# Solution key: attraction of a molecule across a thin film on a substrate

**Problem.** A molecule sits at height $z>0$ above the flat surface of a film of thickness $t$. Below the film lies a substrate that fills the remaining half space. Find the attraction $V(z)$, reduce it to dimensionless form, derive its limits with their leading corrections, locate the crossovers and evaluate a model system.

**Premises and conventions.**

- The molecule is a point and attracts each atom at distance $r$ with the pair energy $-A/r^6$. Pair energies add, and retardation is left out.
- Film and substrate are continua with sharp, parallel faces and no lateral edges. Their number densities are $n_f$ and $n_s$, their pair coefficients $A_f$ and $A_s$.
- $V=0$ at infinite height. Negative $V$ means attraction, and a negative force $F=-dV/dz$ points to the surface. Short-range repulsion is not part of $V$.
- The coefficients are $C_f=\pi n_fA_f/6>0$ and $C_s=\pi n_sA_s/6>0$. The limit $C_s\to0$ describes a free-standing film.

## (a) The potential [5 points]

Take a layer of thickness $ds$ at depth $s$ below the surface. Its distance from the molecule along the normal is $z+s$. Integration over rings of radius $\rho$ gives

$$\int_0^\infty\frac{2\pi\rho\,d\rho}{[(z+s)^2+\rho^2]^3}=\frac{\pi}{2(z+s)^4}.$$

Multiplied by $-nA=-6C/\pi$, this makes the energy of the layer $-3C\,ds/(z+s)^4$. The film occupies $0<s<t$ and the substrate $s>t$, so

$$V=-3C_f\int_0^t\frac{ds}{(z+s)^4}-3C_s\int_t^\infty\frac{ds}{(z+s)^4}.$$

The two integrals yield

$$V=-C_f\left[\frac1{z^3}-\frac1{(z+t)^3}\right]-\frac{C_s}{(z+t)^3}
=-\frac{C_f}{z^3}+\frac{C_f-C_s}{(z+t)^3}.$$

**Check.** For $t\to0$ the result is $-C_s/z^3$, for $t\to\infty$ it is $-C_f/z^3$, and for $C_s=C_f$ the thickness drops out. Each is the attraction of a single half space.

## (b) Dimensional analysis [4 points]

The five quantities $V,z,t,C_f,C_s$ are built from two independent dimensions, energy and length. Three dimensionless groups remain:

$$x=\frac zt,\qquad q=\frac{C_s}{C_f},\qquad \frac{Vt^3}{C_f}=-\left[\frac1{x^3}+\frac{q-1}{(1+x)^3}\right].$$

If $z$ and $t$ are both multiplied by $\lambda$, then $V$ is multiplied by $\lambda^{-3}$. The thickness therefore sets the length scale, and $C_f/t^3$ sets the energy scale.

Define an effective coefficient by $V=-C(z)/z^3$. Then

$$C=(1-w)\,C_f+w\,C_s,\qquad w(x)=\left(\frac{x}{1+x}\right)^3.$$

The weight $w$ rises steadily from 0 to 1, because $x/(1+x)$ does. Hence $C$ moves monotonically from $C_f$ near the surface to $C_s$ far away.

## (c) Close to the surface, or thick film: $x\ll1$ [4 points]

The derivatives of $(1+y)^{-3}$ alternate in sign for $y\ge0$. The Taylor remainder therefore has the sign of the first omitted term, and

$$1-3y\le(1+y)^{-3}\le1,\qquad (1+y)^{-3}\le1-3y+6y^2.$$

With $y=x$ this gives $w=x^3(1-3x+\dots)$ and

$$V=-\frac{C_f}{z^3}-\frac{C_s-C_f}{t^3}+\frac{3(C_s-C_f)z}{t^4}-\dots$$

The leading correction is a constant energy. Relative to the film term it is $(q-1)x^3$. A constant exerts no force, so the force is corrected by the next term:

$$F=-\frac{3C_f}{z^4}-\frac{3(C_s-C_f)}{t^4}+\dots$$

Its relative correction is $(q-1)x^4$, one power of $x$ higher.

The condition $x\ll1$ does not suffice for a strongly attracting substrate. The correction $(q-1)x^3$ must also be small, which for $q\gg1$ demands $z\ll t\,q^{-1/3}$.

## (d) Far from the surface, or thin film: $x\gg1$ [5 points]

Now $w=(1+1/x)^{-3}$, and $y=1/x$ in the same expansion gives $w=1-3/x+6/x^2-\dots$ Therefore

$$V=-\frac{C_s}{z^3}-\frac{3(C_f-C_s)t}{z^4}+\frac{6(C_f-C_s)t^2}{z^5}-\dots$$

The leading correction relative to the substrate term is $3(1/q-1)/x$. It decays with the first power of the height, whereas the near correction in (c) grows with the third power. For $q\ll1$ the substrate rules at $z\gg3t/q$, and $z\gg t$ alone does not suffice.

The correction can be absorbed into a displaced surface. Expand $-C_s/(z+\delta)^3=-C_s/z^3+3C_s\delta/z^4-\dots$ and match the $z^{-4}$ terms:

$$\delta=t\left(1-\frac{C_f}{C_s}\right).$$

Seen from afar, the coated substrate acts through this order like bare substrate whose surface lies at depth $\delta$. For $C_f<C_s$ that surface lies inside the film, and for $C_f>C_s$ it lies above it. The first mismatch is of order $z^{-5}$:

$$-V-\frac{C_s}{(z+\delta)^3}=\frac{6C_ft^2}{z^5}\left(1-\frac{C_f}{C_s}\right)+\dots$$

This follows from subtracting the $z^{-5}$ coefficients $6(C_s-C_f)t^2$ and $6C_s\delta^2$.

## (e) Thickness at fixed height [3 points]

Differentiation gives

$$\frac{\partial V}{\partial t}=\frac{3(C_s-C_f)}{(z+t)^4}.$$

If the substrate has the larger coefficient, a thicker film weakens the attraction. If it has the smaller one, a thicker film strengthens it. For $t\ll z$ the change from bare substrate is $3(C_s-C_f)t/z^4$, linear in $t$. For $t\gg z$ the remaining difference from a bulk film is $-(C_s-C_f)/t^3$. Doubling a thick film thus reduces this difference by a factor tending to 8.

## (f) Weak and strong substrates [4 points]

**Weak substrate, $q\ll1$.** At $z\gg t$ the film part is

$$-C_f\left[\frac1{z^3}-\frac1{(z+t)^3}\right]=-\frac{3C_ft}{z^4}\left(1-\frac{2t}{z}+\dots\right).$$

For $t\ll z\ll3t/q$ this exceeds the substrate part, and the attraction follows $z^{-4}$. Beyond $3t/q$ the $z^{-3}$ law of the substrate takes over.

**Strong substrate, $q\gg1$.** For $t\,q^{-1/3}\ll z\ll t$ the substrate part $-C_s/(z+t)^3$ exceeds the film part and varies little with $z$. The energy has a plateau near $-C_s/t^3$.

Both cases appear in the local exponent $p=-d\ln|V|/d\ln z$. Since $d\ln w/d\ln x=3/(1+x)$,

$$p=3-\frac{3(q-1)w}{(1+x)\,[1+(q-1)w]}.$$

Thus $p<3$ for $q>1$ and $p>3$ for $q<1$. In the weak-substrate window $p$ tends to 4, and on the plateau it tends to 0.

Weak substrates raise the local exponent above 3 and strong ones lower it, as the plot of $p$ against $x=z/t$ shows, with $q$ held fixed along each curve. The smaller $q$ is, the wider the stretch near 4 becomes; the larger $q$ is, the deeper the dip towards 0. For $q=$ 1.50, the ratio of the model system in (h), $p$ stays close to 3 throughout.

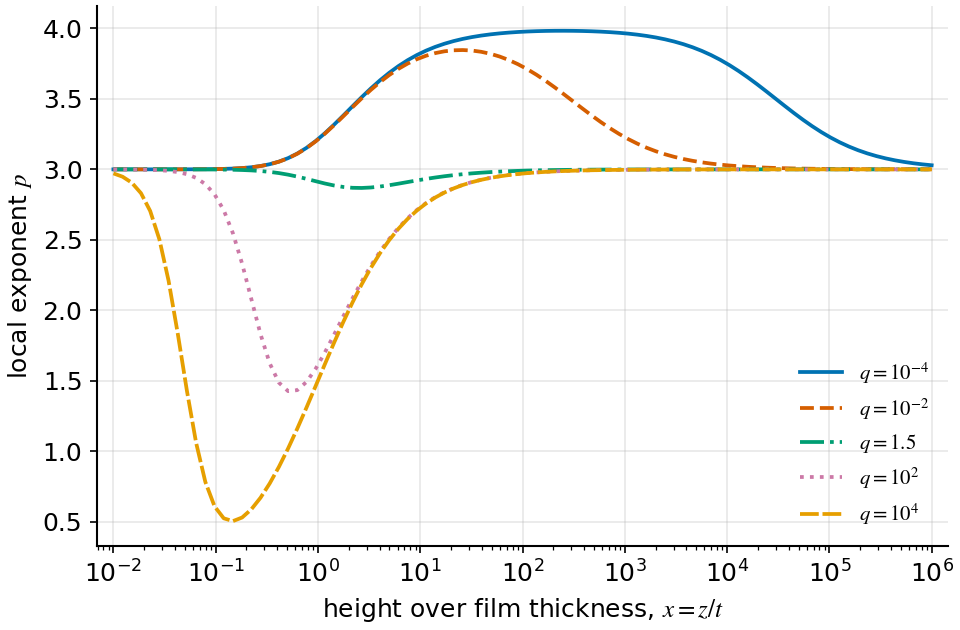

| Range | Leading $V$ |
|---|---|
| $z\ll t$ and $z\ll t\,q^{-1/3}$ | $-C_f/z^3$ |
| $q\gg1$, $\;t\,q^{-1/3}\ll z\ll t$ | $-C_s/t^3$ |
| $q\ll1$, $\;t\ll z\ll3t/q$ | $-3C_ft/z^4$ |
| $z\gg t$ and $z\gg3t/q$ | $-C_s/z^3$ |

## (g) Where the crossovers lie [6 points]

The position depends on the question asked.

**Midpoint of the coefficient.** $C$ equals $(C_f+C_s)/2$ when $w=1/2$:

$$z_{1/2}=\frac{t}{2^{1/3}-1}.$$

This is 3.85 $t$, whatever the value of $q\neq1$. Read at fixed height, a film of thickness 0.260 $z$ has already moved the coefficient halfway from substrate to film.

**Equal energies.** Film and substrate contribute equally when $(1+1/x)^3-1=q$:

$$z_E=\frac{t}{(1+q)^{1/3}-1}.$$

**Equal forces.** The film's pull is $3C_f[z^{-4}-(z+t)^{-4}]$ and the substrate's is $3C_s(z+t)^{-4}$. They are equal at

$$z_F=\frac{t}{(1+q)^{1/4}-1}.$$

Because $(1+q)^{1/4}<(1+q)^{1/3}$, the force crossover lies farther out than the energy crossover. The limits are

$$q\ll1:\quad z_E=t\left(\frac3q+1+\dots\right),\qquad z_F=t\left(\frac4q+\frac32+\dots\right),$$

$$q\gg1:\quad z_E=t\,q^{-1/3}(1+q^{-1/3}+\dots),\qquad z_F=t\,q^{-1/4}(1+q^{-1/4}+\dots).$$

At $q=1$ the energy crossover coincides with $z_{1/2}$.

**Limits set by a tolerance.** Let a relative error $\eta$ in $V$ be accepted. The film law $-C_f/z^3$, with its error measured against that law, requires $|q-1|\,w\le\eta$. The substrate law, with its error measured likewise, requires $|1/q-1|(1-w)\le\eta$. If $\eta$ is smaller than both $|q-1|$ and $|1/q-1|$, the boundaries are

$$z=\frac{u\,t}{1-u},\qquad u_{\text{near}}=\left(\frac{\eta}{|q-1|}\right)^{1/3},\qquad u_{\text{far}}=\left(1-\frac{\eta}{|1/q-1|}\right)^{1/3}.$$

The film law holds below the near boundary and the substrate law above the far one.

## (h) Numbers for a model precursor above a gate oxide [6 points]

The model has the layout of trimethylaluminium above 2 nm of HfO₂ on silicon. Its coefficients are assumed: $C_f=$ 6 meV nm³ for the oxide and $C_s=$ 9 meV nm³ for the semiconductor. The results belong to this model and are not measured properties of the named materials. The ratio is $q=$ 1.50.

| $z$ in nm | $w$ | $C$ in meV nm³ | $-V$ in meV | $p$ |
|---|---|---|---|---|
| 0.4 | 0.00463 | 6.01 | 94.0 | 2.99 |
| 2 | 0.125 | 6.38 | 0.797 | 2.91 |
| 8 | 0.512 | 7.54 | 0.0147 | 2.88 |
| 20 | 0.751 | 8.25 | 0.00103 | 2.93 |

**Crossovers.** The energy contributions are equal at 5.60 nm, the coefficient reaches its midpoint at 7.69 nm, and the forces are equal at 7.77 nm. All three heights exceed the film thickness.

**Tolerance.** For $\eta=$ 10 % the film law holds up to 2.82 nm and the substrate law from 15.8 nm. Between these heights neither of the two laws meets the tolerance.

**Near the surface.** At 0.4 nm, replacing the semiconductor by more oxide would weaken the attraction by

$$\Delta=\frac{C_s-C_f}{(z+t)^3},$$

which is 0.217 meV, or 0.231 % of the film term. The leading form $(C_s-C_f)/t^3$ gives 0.375 meV. The difference is the factor $(1+x)^{-3}=$ 0.579, so the higher terms of (c) matter for this small shift even though the shift barely alters the total.

At 300 K the semiconductor raises the Boltzmann factor $e^{-V/k_BT}$ at this height by the factor $e^{\Delta/k_BT}$, an increase of 0.843 % over a bulk oxide. A short-range repulsion common to both cases cancels from this ratio.

**Far from the surface.** The displaced surface lies at depth $\delta=$ 0.667 nm. At 20 nm it gives $-V=$ 0.00102 meV, against 0.00103 meV from the full formula and 0.00112 meV from $C_s/z^3$. The displacement brings the substrate law closer to the full result.

**Final answer.**

$$V(z)=-\frac{C_f}{z^3}+\frac{C_f-C_s}{(z+t)^3}.$$

The film coefficient rules for $z\ll t\min(1,q^{-1/3})$ and the substrate coefficient for $z\gg t\max(1,3/q)$. For coefficients of similar size, the midpoint at 3.85 $t$ marks the change from one to the other.